Breakdown of a gate-edge barrier by percolation: working notes

I consider a gate of width W and the strip of insulator under its drain-side edge. The strip has length L along the channel and thickness d. I divide it into cubic cells of edge a, with d = na and with W and L whole multiples of a. The strip then holds N = WL/a² vertical columns of n cells each.

My premises are these.
(i) Voltage and temperature are constant from t = 0.
(ii) Cells outside the strip stay intact during the times considered.
(iii) Each cell turns defective independently of the others and stays defective. The probability that it has done so by time t is p(t) = (t/τ)^α for 0 ≤ t ≤ τ and 1 afterwards, with α > 0.
(iv) The gate breaks down when some column has all its n cells defective.

Problem 5 replaces premise (iv) by a wider one. F(t) denotes the probability that the gate has broken down by time t, ln is the natural logarithm, and β stands for the product nα.

PROBLEM 1. One column

Find the probability Q(t) that a given column has become conducting by time t, and the mean time at which this happens.

Solution.
The column conducts when its last intact cell turns defective, so its breakdown time is the largest of n independent cell times. The largest is below t when all n are below t. The probabilities multiply:

Q(t) = p(t)^n = (t/τ)^(nα) = (t/τ)^β for 0 ≤ t ≤ τ.

A column therefore follows the same kind of law as a cell, with the exponent α replaced by nα. Doubling the time, as long as it stays below τ, multiplies the probability for a cell by 2^α and the probability for a column by 2^(nα).

For the mean I weight t with the density dQ/dt = βt^(β−1)/τ^β:

⟨t⟩ = ∫₀^τ t (dQ/dt) dt = (β/τ^β) ∫₀^τ t^β dt = τβ/(β + 1).

The mean rises towards τ as n grows at fixed α. A thicker column thus gains on two counts: its early failures become rarer, and its mean time moves towards the end of the interval. The second gain is bounded by τ. The first has no such bound, since Q at a fixed t < τ falls geometrically with n.

PROBLEM 2. Many columns in parallel

Find F for the strip of N columns. Derive the exponential form, and bound the error made by using it at finite N.

Solution.
The gate survives when every column survives. Different columns share no cells, so they are independent, and

F_N(t) = 1 − [1 − Q(t)]^N.

I define λ = NQ, the expected number of conducting columns. If N grows while λ is held fixed, then

(1 − λ/N)^N → exp(−λ),

which gives the percolation law

F(t) = 1 − exp(−NQ) = 1 − exp[−(WL/a²)(t/τ)^(nα)].

To see what the replacement costs at finite N, I compare the exponents. Let H = −ln(1 − F_N) = −N ln(1 − Q). For 0 < Q < 1,

−ln(1 − Q) = ∫₀^Q du/(1 − u).

The integrand lies between 1 and 1/(1 − Q), so

Q ≤ −ln(1 − Q) ≤ Q/(1 − Q).

Multiplying by N gives

λ ≤ H ≤ λ/(1 − Q).

Two consequences follow. First, the exponential form does not exceed F_N, so a lifetime calculated from it is an upper bound on the lifetime from F_N. Second, the relative error of the exponent obeys

0 ≤ H/λ − 1 ≤ Q/(1 − Q) = λ/(N − λ) for λ < N.

At λ = 1 this bound is 1/(N − 1). The condition for the exponential law is thus a small Q, the probability of a complete column. It is a weaker demand than a small p, because Q = p^n.

PROBLEM 3. Slope, scale time and width

Write the percolation law in Weibull form. Find its slope, its scale time and the dependence on W at fixed L. What fraction of the cells is defective at the scale time?

Solution.
The Weibull form is F = 1 − exp[−(t/η)^β], where the scale time η is the time at which F = 1 − 1/e. I equate exponents:

(t/η)^β = N(t/τ)^β, hence η = τN^(−1/β) = τ(a²/WL)^(1/(nα)).

On a Weibull plot the ordinate is y = ln[−ln(1 − F)] and the abscissa is ln t. Here

y = nα ln t + ln(WL/a²) − nα ln τ,

a straight line of slope nα. A change of W shifts it vertically and leaves the slope unchanged. The horizontal shift is the vertical one divided by nα. At fixed L, a and n this gives

η(W₂)/η(W₁) = (W₂/W₁)^(−1/(nα)).

I can check the exponent without counting cells. Let a gate of width kW consist of k independent gates of width W. Its survival probability is the k-th power of theirs:

{exp[−(t/η)^β]}^k = exp[−k(t/η)^β].

The new scale time satisfies k(t/η)^β = 1, so it is ηk^(−1/β), as before.

For finite N the slope follows from H = −N ln(1 − Q) and dQ/d ln t = βQ:

dy/d ln t = βQ / {(1 − Q)[−ln(1 − Q)]}.

The inequalities of Problem 2 place this between β and β/(1 − Q). The finite-N curve therefore bends upwards from a line of slope β, and the bend vanishes as Q → 0.

The defective fraction at the scale time is

p(η) = (η/τ)^α = N^(−α/β) = N^(−1/n).

Neither α nor τ appears in it. These two parameters fix when the critical fraction is reached, while N and n fix the fraction itself. A wider strip offers more columns, so a smaller defective fraction suffices to complete one of them.

PROBLEM 4. The mean lifetime without the exponential form

Calculate the mean and the mean square of the breakdown time from F_N. Show that the width exponent and a width-independent relative spread emerge for large N.

Solution.
For a positive random time the mean is the integral of the survival probability:

⟨t⟩ = ∫₀^τ [1 − (t/τ)^β]^N dt.

I substitute u = (t/τ)^β, so that dt = (τ/β)u^(1/β − 1) du. The result is a beta integral:

⟨t⟩ = (τ/β) ∫₀¹ u^(1/β − 1)(1 − u)^N du
= τ Γ(1 + 1/β) Γ(N + 1)/Γ(N + 1 + 1/β).

For N = 1 the right side becomes τ/(1 + 1/β) = τβ/(β + 1), the mean of Problem 1.

The mean square follows in the same way from ⟨t²⟩ = ∫₀^τ 2t[1 − (t/τ)^β]^N dt:

⟨t²⟩ = τ² Γ(1 + 2/β) Γ(N + 1)/Γ(N + 1 + 2/β).

For fixed c > 0, Stirling's formula gives N^c Γ(N + 1)/Γ(N + 1 + c) → 1 as N → ∞. Applied with c = 1/β, it yields

⟨t⟩/(τN^(−1/β)) → Γ(1 + 1/β).

The mean thus carries the same factor W^(−1/(nα)) as the scale time. With c = 2/β in the mean square, the relative variance tends to

(⟨t²⟩ − ⟨t⟩²)/⟨t⟩² → Γ(1 + 2/β)/Γ(1 + 1/β)² − 1.

This limit contains no W. Widening the gate shortens all lifetimes by a common factor, so their spread relative to the mean stays the same.

PROBLEM 5. Paths that bend

Replace premise (iv): a path now takes one defective cell in each layer. From each cell it may continue directly below or to certain neighbours of that lower cell, with at most m choices in total. Bound F and find its behaviour at early times.

Solution.
Let K be the number of possible paths. There are N starting cells and at most m choices at each of n − 1 steps, so K ≤ Nm^(n−1). A given path is complete with probability p^n. The probability that at least one is complete cannot exceed the sum of the single probabilities:

F ≤ Kp^n ≤ Nm^(n−1)p^n.

The straight columns are among the allowed paths, so F is also at least F_N of Problem 2. Together,

1 − (1 − p^n)^N ≤ F ≤ Nm^(n−1)p^n.

For the early-time law I need a sharper lower bound. By Bonferroni's inequality, F is at least Kp^n minus the sum over pairs of paths of the probability that both are complete. Two different paths cover at least n + 1 cells, so

Kp^n − ½K(K − 1)p^(n+1) ≤ F ≤ Kp^n.

Dividing by Kp^n and letting p → 0 at fixed K gives F/(Kp^n) → 1. The early slope is still nα. Bending raises the prefactor from N to K and leaves the exponent of time alone.

I test this on a ring of three columns with two layers. A path may go straight down or one column to the right, so m = 2 and K = 3 · 2 = 6. I sort by the number of defective cells in the upper layer. One such cell reaches two lower cells; two or three such cells reach all three. Hence

F = 3p(1 − p)²[1 − (1 − p)²] + [3p²(1 − p) + p³][1 − (1 − p)³]
= 6p² − 6p³ − 3p⁴ + 6p⁵ − 2p⁶.

The leading coefficient is K = 6. The next one is −6, because six pairs of paths share a cell. At p = 0.3 the three members of the bound are 0.246 for straight columns, 0.367 for the ring and 0.540 for the sum over paths.

PROBLEM 6. Separating the cell size from the cell exponent

Slope and width dependence both contain α and n through the product nα. Show how a second thickness separates α from a. Assume that a, α and τ are the same in both insulators, and that W and L are equal too.

Solution.
With n = d/a the slope is β = αd/a. Two thicknesses d₁ and d₂ must therefore satisfy β₁/d₁ = β₂/d₂ = α/a. This tests the premise but leaves α and a unseparated.

The scale times supply the missing relation. For each thickness

ln η_i = ln τ − (ln N)/β_i,

with the same N, since N counts columns and not layers. Subtraction removes τ:

ln N = ln(η₁/η₂)/(1/β₂ − 1/β₁).

Then a = √(WL/N), α = β₁a/d₁ and τ = η₁N^(1/β₁).

I try this on made-up readings for a model insulator with W = 0.1 mm and an assumed strip length L = 50 nm:

d (nm) | slope | scale time (s)
35 | 2.8 | 1.28 × 10¹⁰
25 | 2.0 | 2.24 × 10⁹

Both rows give α/a = 0.0800 per nm, so the first test is passed. The difference of the scale times gives N = 1.99 × 10⁵, and from it

a = 5.01 nm, α = 0.401, τ = 9.99 × 10¹¹ s.

The layer counts d/a come out as 6.98 and 4.99. They round to the whole numbers 7 and 5, as a stack of whole cells requires.

PROBLEM 7. A 35 nm SiN gate insulator

A normally-off GaN transistor has a SiN gate insulator of thickness d = 35 nm. A test gate has W₁ = 0.1 mm and a power transistor has W₂ = 100 mm. The requirement is a failed fraction of at most F* = 10⁻⁴ after t_r = 3 × 10⁸ s of constant stress. Does each gate meet it, and what is the largest width that does?

Solution.
I use a model of the insulator with assumed parameters: a = 5 nm, α = 0.4, τ = 10¹² s, and L = 50 nm as in Problem 6. The lifetimes below are results of this model. I start with straight columns.

The stack has n = d/a = 7 layers, so the Weibull slope is nα = 2.80. The column count is N = WL/a². The time at which the failed fraction reaches F* follows by solving the Weibull form for t:

t* = η[−ln(1 − F*)]^(1/(nα)), with η = τ(WL/a²)^(−1/(nα)).

The values are:

W (mm) | N | η (s) | p(η) | t* (s)
0.1 | 2.00 × 10⁵ | 1.28 × 10¹⁰ | 0.175 | 4.77 × 10⁸
100 | 2.00 × 10⁸ | 1.08 × 10⁹ | 0.0652 | 4.04 × 10⁷

The test gate meets the requirement and the power transistor misses it, although both have the same insulator. The width grows by a factor of 1000, and both η and t* fall by a factor of 11.8. Dividing the lifetime of the test gate by the width ratio itself would give 4.77 × 10⁵ s, which is too short by a factor of 84.8. The exponent −1/(nα) makes the difference.

By Problem 2 the relative error of the exponent at t = η is at most 1/(N − 1). For the test gate that is 5.0 × 10⁻⁶, and for the wider gate it is smaller still.

For the largest width I set t = t_r and F = F* in the percolation law and solve for W:

W_max = (a²/L)(τ/t_r)^(nα)[−ln(1 − F*)] = 0.366 mm,

to be rounded down to a whole number of cells. Since W_max varies as t_r^(−nα), doubling the required time divides the permitted width by 2^(nα) = 6.96.

Last, I let the paths bend as in Problem 5, with m = 5: directly below, or to one of the four side neighbours of that cell. The upper bound on F turns into a lower bound on the time:

t* ≥ τ[F*/(Nm^(n−1))]^(1/(nα)).

The straight-column value remains an upper bound on t*, since bent paths can only add to F. For the power transistor t* then lies between 1.29 × 10⁶ s and 4.04 × 10⁷ s. The whole interval is below t_r, so its failure to meet the requirement does not depend on whether paths bend. For the test gate the interval runs from 1.51 × 10⁷ s to 4.77 × 10⁸ s and contains t_r. Its pass therefore rests on the premise of straight columns.

The upper and lower bounds on t* are compared with the required time t_r = 3 × 10⁸ s as the gate width W varies, with d = 35 nm, a = 5 nm, α = 0.4, τ = 10¹² s, L = 50 nm, F* = 10⁻⁴ and m = 5 held fixed. The upper bound crosses t_r at W_max = 0.366 mm, while the lower bound stays below t_r over the whole range shown. Gates wider than W_max therefore miss the requirement whether or not paths bend, and for the narrower gates shown the bounds leave the answer open.

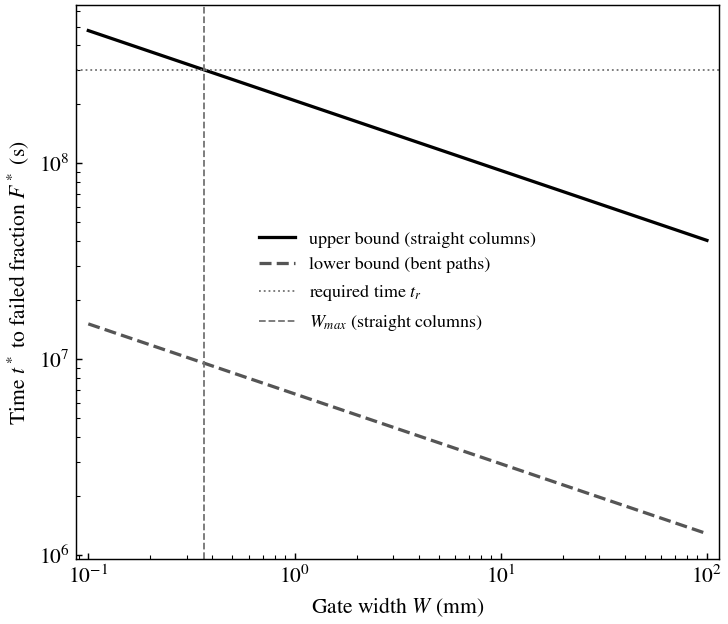

For straight columns, with independent cells and a small probability of a complete column, the result for the gate edge is

F(t) = 1 − exp[−(WL/a²)(t/τ)^(nα)], slope nα, η ∝ W^(−1/(nα)) at fixed L.